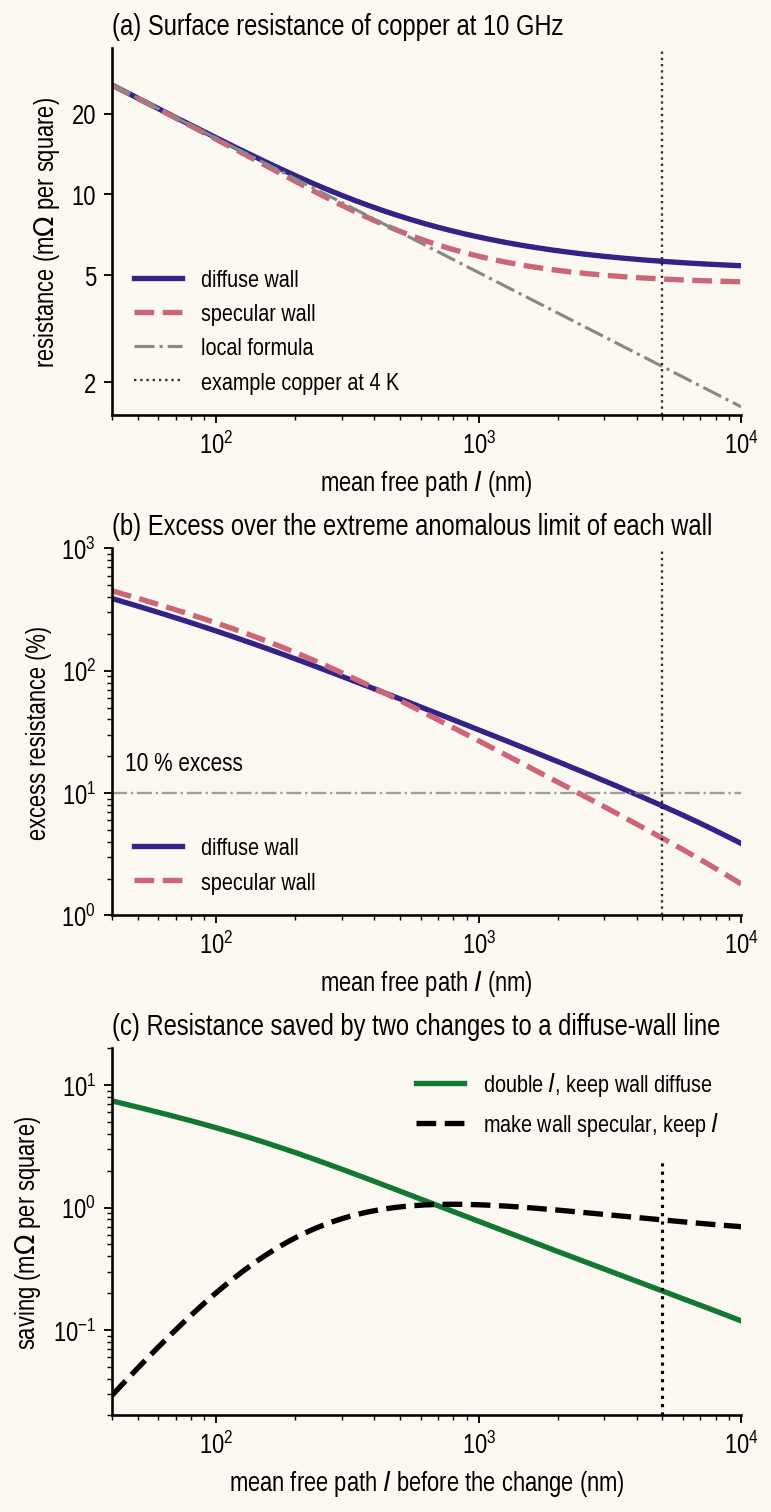

**Claim:** "To cut the 10 GHz resistance of a cold, thick copper line, spend the effort on purity. A longer mean free path $l$ always pays more than a better surface."

**Where it fails:** panel (c), to the right of the crossing. The curves are calculated for free-electron copper filling a half-space, starting from a wall that scatters electrons diffusely. Left of the crossing, doubling $l$ is the better purchase. Beyond it, a perfectly specular wall saves more, by a factor that grows to almost six at the right edge.

At the dotted line, an assumed $l$ of 5000 nm, even much more than one doubling can't rescue the claim. Panel (b) puts the diffuse wall about 8% above its extreme anomalous limit, and panel (a) gives its resistance as about 5.6 mΩ per square. Removing the whole excess would save

$$5.6\times\frac{0.08}{1.08}\approx0.4\ \text{mΩ per square}.$$

Compare that with the black dashed curve at the same $l$.

Purity runs out because the current is carried by electrons moving nearly parallel to the surface. A longer $l$ raises the dc conductivity in proportion, but narrows the range of useful directions by the same factor.

**Choosing the treatment:** estimate $l$ from the cold dc resistivity and find it on the axis of panel (c).

- **Left of the crossing:** purify and anneal first.
- **Right of it:** consider the surface, but set a strict roughness target. The dashed curve assumes perfect specular reflection. For 1 nm rms roughness at 5000 nm, a simple phase model of the scattering lowers the resistance only from 5.63 to 5.50 mΩ per square. That saving of 0.13 lies below the green curve at the dotted line, so doubling $l$ wins again.

For this example copper, then, choose surface work over a doubling of $l$ only if the finish can be made smoother than 1 nm rms.